Appendix. The equipartition assumption in the energy loss of hot carriers to acoustic phonons

1. The result and the assumption

Carriers with temperature Tₑ in a lattice at temperature T lose energy to acoustic phonons through the deformation potential D. In equipartition the mean loss rate of one carrier is

P₀ = (8√2/π^(3/2)) D² m^(5/2) (k_BTₑ)^(3/2) (1 − T/Tₑ)/(ħ⁴ρ), (1)

where m is the effective mass and ρ the mass density of the crystal. A positive P₀ means that energy flows from the carriers to the lattice.

The assumption examined here is that the phonons exchanged have energies ħω far below k_BT. It enters in two places. The phonon occupation N is replaced by k_BT/ħω − 1/2, and the energy exchanged in a collision is kept to lowest order in the kinematics. Both replacements are expansions in the sound velocity u, and their first corrections are of the same order. Sections 3 and 4 derive these corrections, and section 5 evaluates them for a model of n-type silicon at 30 K.

The other premises stay in force throughout. The band is parabolic and isotropic, and the carriers are nondegenerate. The phonons form one longitudinal branch with ω = uq in all directions and remain at the lattice temperature T. The coupling is unscreened, umklapp processes are left out, and collision rates follow from the golden rule. The isotropic part of the carrier distribution is a Maxwellian at Tₑ. The loss rate of a carrier depends on its energy ε alone, so the anisotropic part that carries the current does not contribute to the mean loss.

Two ratios are used below:

s = mu²/k_BT, r = T/Tₑ.

2. Where the assumption enters

A phonon of wavevector q couples to the carrier with the squared matrix element D²ħq/(2ρuV), multiplied by N + 1 for emission and by N for absorption. V is the crystal volume. Let k be the carrier wavevector, θ the angle between k and q, and kₛ = mu/ħ the wavevector of a carrier that moves at the velocity of sound. Conservation of energy and momentum requires

emission: q = 2(k cos θ − kₛ),
absorption: q = 2(kₛ − k cos θ).

For k > kₛ, emission therefore covers 0 < q < 2(k − kₛ) and absorption covers 0 < q < 2(k + kₛ). The integral of the energy delta function over cos θ gives m/(ħ²kq). Weighting each process with its energy ħuq and summing over q yields

−dε/dt = [D²m/(4πρħk)] B, (2)

B = ∫ q³(N + 1) dq − ∫ q³N dq, (3)

with the first integral taken from 0 to 2(k − kₛ) and the second from 0 to 2(k + kₛ).

The assumption is now applied. With N = k_BT/(ħuq) − 1/2, the lowest order in u at fixed T and ε is

B₀ = 4k⁴ − 16k² m k_BT/ħ².

The first term is spontaneous emission. The second comes from the thermal occupation: absorption reaches larger q than emission does, so the two stimulated contributions do not cancel. Since k² = 2mε/ħ², equation (2) becomes

−dε/dt = [2mu²/(k_BTτ)] (ε − 2k_BT), (4)

1/τ = D² m k k_BT/(πħ³ρu²). (5)

Here τ is the collision time in equipartition. The Maxwellian averages needed for the mean loss are

⟨ε^(1/2)⟩ = 2(k_BTₑ)^(1/2)/√π, ⟨ε^(3/2)⟩ = 4(k_BTₑ)^(3/2)/√π.

Since 1/τ is proportional to ε^(1/2), the average of equation (4) is equation (1).

3. First correction for one carrier

The Planck occupation has the expansion

N = k_BT/ħω − 1/2 + ħω/(12k_BT) − …

At order u² three terms are added to B₀:

(a) The new term of the occupation, integrated between the two different limits, gives −(16/3) s k⁴.

(b) The shift of the limits in the spontaneous part gives +24k²kₛ².

(c) The cubic term of the shift in the thermal part gives −(16/3) kₛ² m k_BT/ħ².

Inserted in equation (2), they turn equation (4) into

−dε/dt = [2mu²/(k_BTτ)] {ε − 2k_BT − mu² [4ε/(3k_BT) − 3 + k_BT/(3ε)]}. (6)

This holds for mu² ≪ ε and ħuk ≪ k_BT. For ε ≫ k_BT the first term in the square bracket dominates, and the loss is reduced by the fraction 4s/3, which does not depend on the energy.

The time τ in equation (6) is still that of equation (5). The full collision rate, the sum of emission and absorption, is to the same order

(1/τ) {1 + s [ε/(3k_BT) − 2 + k_BT/(2ε)]}. (7)

Its correction is positive for ε ≫ k_BT, whereas the correction to the loss is negative there. Replacing 1/τ in equation (4) by the full collision rate would therefore shift the loss of an energetic carrier in the wrong direction.

The term ħω/(12k_BT) raises the occupation. A higher occupation increases both emission and absorption and hence the collision rate, but it lowers the net loss, because absorption reaches larger q than emission does. To first order in kₛ/k, but for any ratio of ħuk to k_BT, equation (3) gives

B = 4k⁴ [1 − (4kₛ/k) coth(ħuk/k_BT)]. (8)

Equipartition replaces coth z by 1/z. The difference coth z − 1/z is the Langevin function, which lies between 0 and 1 for positive z. To this order the assumption thus overestimates the loss by less than the fraction 4kₛ/k of the spontaneous part, even when the phonon energy exceeds k_BT.

4. First correction for the Maxwellian average

The average can be carried out without expanding in u. For each phonon wavevector q, absorption from k to k + q is paired with emission from k + q to k. The upper state has the energy ε + ħω, and its Maxwellian occupation is smaller than that of the lower state by the factor exp(−xₑ). With

x = ħuq/k_BT, xₑ = ħuq/k_BTₑ,

the net emission of the pair is proportional to exp(−xₑ)(N + 1) − N.

Let v be the component of the carrier velocity along q in the lower state. Energy conservation fixes it at v = u − ħq/(2m). The probability density of v is the one-dimensional Maxwellian

[m/(2πk_BTₑ)]^(1/2) exp[−mv²/(2k_BTₑ)].

Its exponent at the required velocity contains three parts, one of which is the factor exp(xₑ/2). This factor combines with the net emission:

exp(xₑ/2) [exp(−xₑ)(N + 1) − N] = sinh[(x − xₑ)/2]/sinh(x/2).

The sum over q then gives

P = [D²/(2πρ)] [m/(2πk_BTₑ)]^(1/2) exp[−mu²/(2k_BTₑ)] × ∫ q³ exp[−ħ²q²/(8mk_BTₑ)] {sinh[(x − xₑ)/2]/sinh(x/2)} dq, (9)

with q running from 0 to ∞. Carriers with k < kₛ, which can absorb but not emit, are included. The rate vanishes at Tₑ = T because x = xₑ there.

With the variable t = ħ²q²/(8mk_BTₑ), division by equation (1) leaves

P/P₀ = [exp(−rs/2)/(1 − r)] ∫ t e^(−t) {sinh[(1 − r)X]/sinh X} dt, X = (2st/r)^(1/2), (10)

with t running from 0 to ∞. For s → 0 the ratio of hyperbolic sines tends to 1 − r. The integral of t e^(−t) is 1, so P tends to P₀. This limit is the equipartition result.

The next order follows from

sinh[(1 − r)X]/[(1 − r) sinh X] = 1 − r(2 − r)X²/6 + …

The mean of t with the weight t e^(−t) is 2, so the mean of X² is 4s/r. The integral therefore contributes −(2/3)(2 − r)s, and the exponential prefactor contributes −rs/2. Their sum is the first correction:

P = P₀ [1 − (mu²/k_BT)(4/3 − T/(6Tₑ))]. (11)

The occupation and the kinematics have to be corrected together. Term (a) of section 3 taken alone has a nonzero average at Tₑ = T, which would leave a net energy flow between carriers and lattice at equal temperatures. With all terms of order u² included, the correction multiplies P₀ and vanishes with it.

The order after that shows how far equation (11) reaches. For r ≪ 1 the ratio of hyperbolic sines in equation (10), divided by 1 − r, is 1 − r(X coth X − 1) to first order in r. The series X coth X = 1 + X²/3 − X⁴/45 + … and the mean value 6 of t² give the next term in the square bracket of equation (11) as

+(8/15) s² Tₑ/T. (12)

It has the opposite sign to the first correction. Equation (11) thus requires s ≪ 1 and, for strongly heated carriers, also sTₑ/T ≪ 1.

5. Size in a model of n-type silicon at 30 K

A single isotropic mass stands for the valley average; it is assumed to be m = 0.3 mₑ, where mₑ is the free-electron mass. The density is assumed to be ρ = 2300 kg/m³ and the deformation potential D = 9 eV. The elastic constant is C₁₁ = 165.64 GPa (compiled value, Oses 2018, temperature not stated). A longitudinal wave along a cube axis obeys ρu² = C₁₁, and the model uses this velocity in all directions:

u = (C₁₁/ρ)^(1/2) = 8490 m/s.

The energies to be compared are mu² = 0.123 meV and k_BT = 2.59 meV. Their ratio is

s = 0.0475.

The deformation potential affects P₀ but cancels in P/P₀. The density and the mass enter the relative correction through s = mC₁₁/(ρk_BT).

A measure of the phonon energy involved is the root mean square of ħω, taken with the weight q³ exp[−ħ²q²/(8mk_BTₑ)] of the leading loss. In units of k_BT it equals

x_rms = 4(sTₑ/T)^(1/2).

For four electron temperatures the model gives the following values. "First order" is the reduction of the loss according to equation (11), and "full" is the reduction 1 − P/P₀ from the integral in equation (10).

Tₑ = 45 K: P₀ = 2.99 pW; x_rms = 1.07; first order 5.81 %; full 5.54 %.

Tₑ = 60 K: P₀ = 6.91 pW; x_rms = 1.23; first order 5.94 %; full 5.62 %.

Tₑ = 120 K: P₀ = 29.3 pW; x_rms = 1.74; first order 6.14 %; full 5.62 %.

Tₑ = 300 K: P₀ = 139 pW; x_rms = 2.76; first order 6.26 %; full 5.27 %.

In all four cases x_rms exceeds 1, so the phonons that carry the loss do not satisfy ħω ≪ k_BT. The loss nevertheless changes by less than a tenth. 

The first-order value exceeds the full reduction in each case, by less than a quarter of the latter. At Tₑ = 300 K the term (12) amounts to 1.20 % of P₀ and accounts for the sign of this difference.

The full reduction passes through a maximum between Tₑ = 60 K and 120 K, whereas the first-order value keeps rising and the gap between them widens towards high Tₑ. Both are plotted against the electron temperature for the silicon model, with the lattice held at T = 30 K and s = 0.0475.

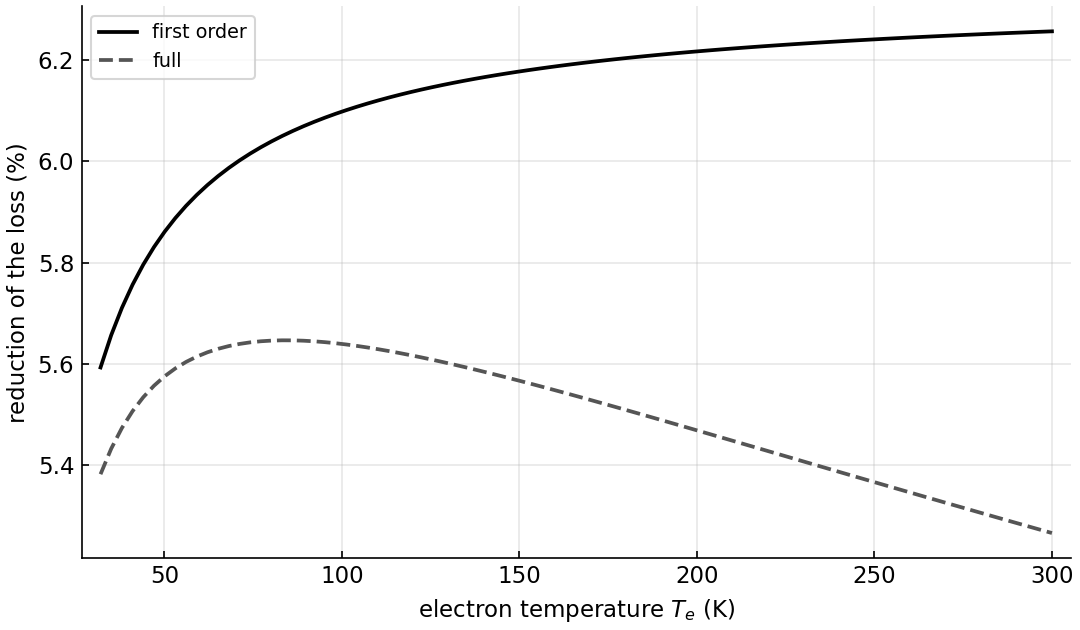

Equations (6) and (7) can be compared for a single carrier of energy ε = 10 k_BT. To first order in s its energy loss is lowered by 6.16 %, while its collision rate is raised by 6.57 %.

6. Consequence for the electron temperature

Let the field supply a fixed power per carrier. In the steady state this power equals the loss to the phonons. Because the corrected loss is smaller than P₀ at the same Tₑ, the carriers must be hotter than equation (1) predicts. The logarithmic slope of equation (1) is

d ln P₀/d ln Tₑ = 3/2 + T/(Tₑ − T).

To first order in s, the electron temperature obtained from equation (1) therefore has to be raised by

δTₑ = Tₑ s [4/3 − T/(6Tₑ)]/[3/2 + T/(Tₑ − T)]. (13)

When equation (1) gives Tₑ = 60 K in the silicon model, the shift is 1.43 K. In relative terms this is 2.38 %, less than the relative correction to the loss, because the slope in the denominator is greater than 1.